Does an asymmetric step barrier make CO drift across vicinal Cu(111)?

Question

I am building a hopping model of dilute CO on a stepped copper surface, vicinal Cu(111), at T = 150 K. The coordinate x runs normal to the steps and increases upstairs. These are my assumed model parameters:

• Each terrace holds N = 10 rows of sites with spacing a = 0.22 nm, so the period is L = Na = 2.2 nm.
• Every hop from row to row has an Arrhenius rate with prefactor ν = 1.0 × 10¹² s⁻¹.
• All saddle points within a terrace lie E_d = 0.10 eV above an ordinary terrace site.
• The row at the top edge of each step binds CO more strongly than the other rows, by ε = 0.08 eV.
• The saddle point for crossing a step lies Δ = 0.06 eV above the other saddle points.

A molecule at the foot of a step needs E_d + Δ = 0.16 eV to climb it, while a molecule on the edge needs E_d + Δ + ε = 0.24 eV to descend. Climbing is the faster process at every step, and all steps face the same way. Shouldn't the CO drift upstairs, even at uniform temperature and with no applied force? How do I calculate the drift velocity, and what diffusion coefficient goes with it?

Answer

The drift velocity is zero, and the steps act by reducing the diffusion coefficient. I will first follow your expectation to a wrong answer, then locate the line that produces it and repair the derivation. All numbers belong to your assumed model and are not properties of real CO on copper.

1. Premises and notation

The molecules are independent and make memoryless hops between neighbouring rows. The steps are straight, fixed and equally spaced, and all rows hold the same number of sites. The temperature is uniform, and there is no adsorption or desorption. Hops along a row leave x unchanged and are left out.

Number the rows of one terrace i = 1, …, N. Row 1 is the edge row, row N lies at the foot of the next step up, and row N + 1 is the edge row of the next terrace. Bond i joins rows i and i + 1. Its forward rate (i → i + 1) is kᵢ and its backward rate is qᵢ. With pᵢ the probability of being in row i, the current through bond i and the master equation are

Jᵢ = kᵢpᵢ − qᵢpᵢ₊₁,  dpᵢ/dt = Jᵢ₋₁ − Jᵢ.  (1)

The rates repeat with period N, so adding the probabilities of equivalent rows folds the staircase into a ring of N rows that obeys the same equations, with Σ pᵢ = 1. Sums and products run over one period. In a steady state every bond of the ring carries the same current J, and since each hop moves the molecule by ±a, the mean velocity is

v = a Σ Jᵢ = LJ.  (2)

With β = 1/(k_B T), define

w = ν exp(−βE_d),  r = exp(−βε),  s = exp(−βΔ).

Your parameters give w = 4.37 × 10⁸ s⁻¹, 1/r = 487 and 1/s = 104.

2. The attempt (wrong)

The wrong picture is that each step is a one-way valve and each terrace a neutral conductor between two valves. The two step barriers give

k_N = ws,  q_N = wsr.  (W1)

All other hops take place on a terrace, so they are given the terrace rate in both directions:

kᵢ = qᵢ = w  for i = 1, …, N − 1.  (W2)

By (1), a steady current then makes pᵢ fall linearly across the terrace. The terrace bonds, the step bond and the normalisation give

p₁ − p_N = (N − 1)J/w,
J = ws(p_N − rp₁),
N(p₁ + p_N)/2 = 1.

The first two equations yield

p₁ = (J/w)(N − 1 + 1/s)/(1 − r),
p_N = (J/w)[(N − 1)r + 1/s]/(1 − r).

The third fixes J, and (2) gives the wrong result

v_wrong = 2aw(1 − r)/[(N − 1)(1 + r) + 2/s].  (W3)

This is 8.86 × 10⁻⁴ m/s upstairs. It vanishes for a symmetric step (r = 1) and for an impassable one (s → 0), so neither limit exposes the mistake.

3. The symptom

Close the staircase with a reflecting wall at each end. The steady current is then zero in every bond, and (1) gives pᵢ₊₁/pᵢ = kᵢ/qᵢ. Over one period the population is multiplied by

Λ = Π (kᵢ/qᵢ).

The rates (W1) and (W2) give Λ = 1/r = 487. Each terrace would hold that many times as much CO as the one below it, and two terraces three periods apart would differ by a factor of 1.16 × 10⁸. But equivalent sites on different terraces have the same energy, so the Boltzmann distribution gives them the same population. It requires Λ = 1.

The same number Λ decides whether the ring carries a current. For arbitrary positive rates put g₁ = 1 and gᵢ₊₁ = gᵢkᵢ/qᵢ, so that g_(N+1) = Λ. Equation (1) becomes

J/(kᵢgᵢ) = pᵢ/gᵢ − pᵢ₊₁/gᵢ₊₁.

Summing around the ring, where p_(N+1) = p₁, gives

J Σ 1/(kᵢgᵢ) = p₁(1 − 1/Λ).  (3)

The current therefore has the sign of Λ − 1.

Now load the molecule with a constant force f pointing downstairs. This raises the energy by fa per forward hop and multiplies each ratio kᵢ/qᵢ by exp(−βfa). The attempt then has Λ = exp[β(ε − fL)], and by (3) the molecule keeps climbing for any load below ε/L = 36.4 meV/nm. It does work fL per period and ends each period in an equivalent state, with a single heat bath as its energy source. That contradicts the second law of thermodynamics in Kelvin's form.

4. The faulty line

Line (W1) is correct, and the algebra leading to (W3) is correct. The fault is in (W2), at i = 1.

The two step barriers differ because the edge row lies ε lower than the foot row. That same depth has to be overcome when the molecule leaves the edge row toward its own terrace. The barrier for the hop 1 → 2 is thus E_d + ε, and the correct rates on bond 1 are

k₁ = wr,  q₁ = w.  (4)

Bond 1 contributes a factor r to Λ and cancels the factor 1/r from the step. The attempt let the molecule drop by ε on reaching each edge row and then leave without paying ε back. It solved the problem of a staircase whose energy falls by ε per period.

No other choice of barrier heights restores the drift. Let Eᵢ be the energy of a site in row i. Detailed balance requires

kᵢ exp(−βEᵢ) = qᵢ exp(−βEᵢ₊₁).  (5)

The product of the ratios kᵢ/qᵢ telescopes to Λ = exp[β(E₁ − E_(N+1))]. For periodic energies this is 1, and (3) gives J = 0.

5. The mended derivation

Take any periodic energies and positive periodic rates that obey (5), with no applied force. Define

uᵢ = pᵢ exp(βEᵢ),  ρᵢ = exp(βEᵢ)/kᵢ,
Z = Σ exp(−βEᵢ),  R = Σ ρᵢ.

Both sides of (5) equal 1/ρᵢ, so the current in (1) is

Jᵢ = (uᵢ − uᵢ₊₁)/ρᵢ.  (6)

Equilibrium. With J = 0 on the ring, u is constant and the probabilities are Pᵢ = exp(−βEᵢ)/Z. Bond i is crossed at the rate

kᵢPᵢ = qᵢPᵢ₊₁ = 1/(Zρᵢ)  (7)

in each direction. At your step, the rate constant for descending is smaller than that for climbing by the factor r, and the population waiting to descend is larger by the factor 1/r. The two flows are equal.

Response to a gradient. Unfold the staircase and feed a steady current J through it from one end to the other, with pᵢ now the mean number of molecules in row i. Adding (6) over N consecutive bonds gives

u_(i+N) − uᵢ = −JR

for every i. The number of molecules on a terrace is Σ uᵢ exp(−βEᵢ), so it changes by −JRZ from one terrace to the next. The number per unit length, n, is that number divided by L, and its gradient measured over a period is −JRZ/L². Comparison with Fick's law, J = −D dn/dx, gives the dilute diffusion coefficient normal to the steps:

D = L²/(ZR) = N²a²/{[Σ exp(−βEᵢ)] [Σ exp(βEᵢ)/kᵢ]}.  (8)

For equal energies and a common rate w, this reduces to the flat-terrace value D₀ = wa².

Spreading of a single molecule. The same D governs the mean square displacement. Give row i a second coordinate yᵢ, with y₁ = x₁ and

yᵢ₊₁ − yᵢ = Lρᵢ/R.

Like x, it advances by L per period, so the difference hᵢ = xᵢ − yᵢ is periodic. For a molecule in row i the mean rate of change of y is

(L/R)(kᵢρᵢ − qᵢ₋₁ρᵢ₋₁) = 0,

because both products equal exp(βEᵢ) by (5). The mean of y is therefore constant for any initial distribution, and the mean displacement in x is

⟨x(t) − x(0)⟩ = ⟨h⟩ at time t − ⟨h⟩ at time 0.  (9)

Between two rows of one terrace, x and y both advance by less than L, so any two values of h differ by less than L. The mean displacement stays below one period for all time.

Since the increments of y have zero mean from every row, they are uncorrelated, and the variance of y grows at the sum of the squared jump lengths weighted by their rates. Once the distribution on the ring has relaxed to Pᵢ, equation (7) gives this growth rate as

Σ 2(Lρᵢ/R)²/(Zρᵢ) = 2L²/(ZR) = 2D.

The difference x − y is bounded, so ⟨[x(t) − x(0)]²⟩/(2t) tends to D at long times.

With a common prefactor ν and saddle energies Bᵢ, the rates are kᵢ = ν exp[−β(Bᵢ − Eᵢ)], and ρᵢ = exp(βBᵢ)/ν. Then Z contains the wells and R the saddles, and neither sum depends on their order. Mirroring the energy profile leaves D unchanged.

6. The size of the error for your staircase

Here E₁ = −ε and the other Eᵢ are zero. With (4), the N − 1 terrace bonds all have ρᵢ = 1/w, while the step bond has ρ_N = 1/(ws). Hence

Z = N − 1 + 1/r,  R = (N − 1 + 1/s)/w,

D = D₀ × N/(N − 1 + 1/r) × N/(N − 1 + 1/s).  (10)

The flat-terrace value is D₀ = 2.11 × 10⁻⁷ cm²/s. Trapping at the edge row multiplies it by 0.0201, and the raised saddle multiplies it by 0.0887. The result is

D = 3.78 × 10⁻¹⁰ cm²/s,  v = 0,

so diffusion across the steps is slower than on a flat terrace by a factor of 560.

The single wrong rate k₁, too large by the factor 1/r, has these consequences:

• Population of the edge row. The attempt puts 10.4 % of the molecules there. The correct share is 1/(rZ), or 98.2 %.

• Traffic over the steps. The attempt gives a net rate of v_wrong/L = 4.03 × 10⁵ upward crossings per molecule per second. The correct net rate is zero, made up of ws/Z = 8480 crossings per second in each direction. The spurious net flow is 47.5 times the true one-way flow.

• Displacement after 1 s. The attempt moves the centre of a patch of CO upstairs by 8.86 × 10⁵ nm. In the correct solution the centre moves by less than 2.2 nm, and the root-mean-square displacement from the long-time law is √(2Dt) = 275 nm.

• Time to cover ℓ = 1000 nm. The attempt gives ℓ/v_wrong = 0.00113 s. The root-mean-square displacement reaches ℓ after ℓ²/(2D) = 13.2 s, which is longer by a factor of 1.17 × 10⁴.

By (9), the total mean displacement is the equilibrium mean of h minus its initial mean. For your staircase

hᵢ = (i − 1)a(1/s − 1)/(N − 1 + 1/s),  i = 1, …, N.

Start with all rows equally populated. The mean of i − 1 is then (N − 1)/2, and it relaxes to the equilibrium value N(N − 1)/(2Z). By (9), the total mean displacement is

δx = −[(N − 1)a/2] × (1/s − 1)/(N − 1 + 1/s) × (1/r − 1)/(N − 1 + 1/r).  (11)

This is 0.884 nm downstairs, opposite to the supposed drift. The mean position approaches this offset as the populations approach Pᵢ, and the patch goes on spreading about it with the coefficient (10).

The plot below shows this coefficient relative to the flat-terrace value, D/D₀, against temperature, together with its two factors, for N = 10, ε = 0.08 eV and Δ = 0.06 eV. Both factors lie below 1 and fall on cooling, and trapping at the edge row is the stronger effect because ε > Δ. Their product is 0.00179 at your 150 K, while the drift velocity is zero at every temperature.

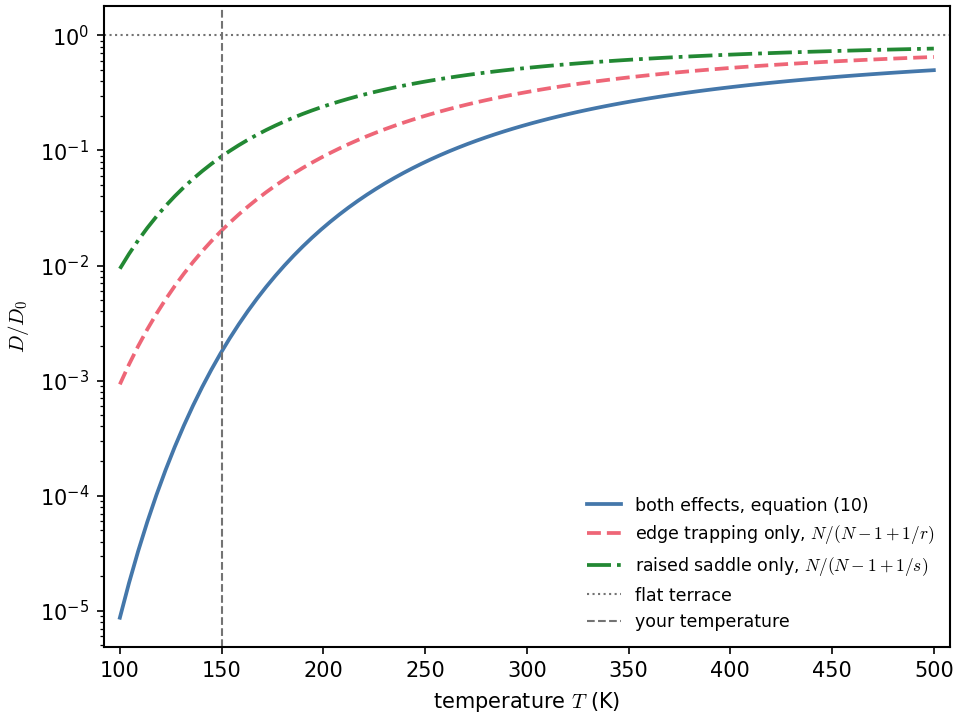

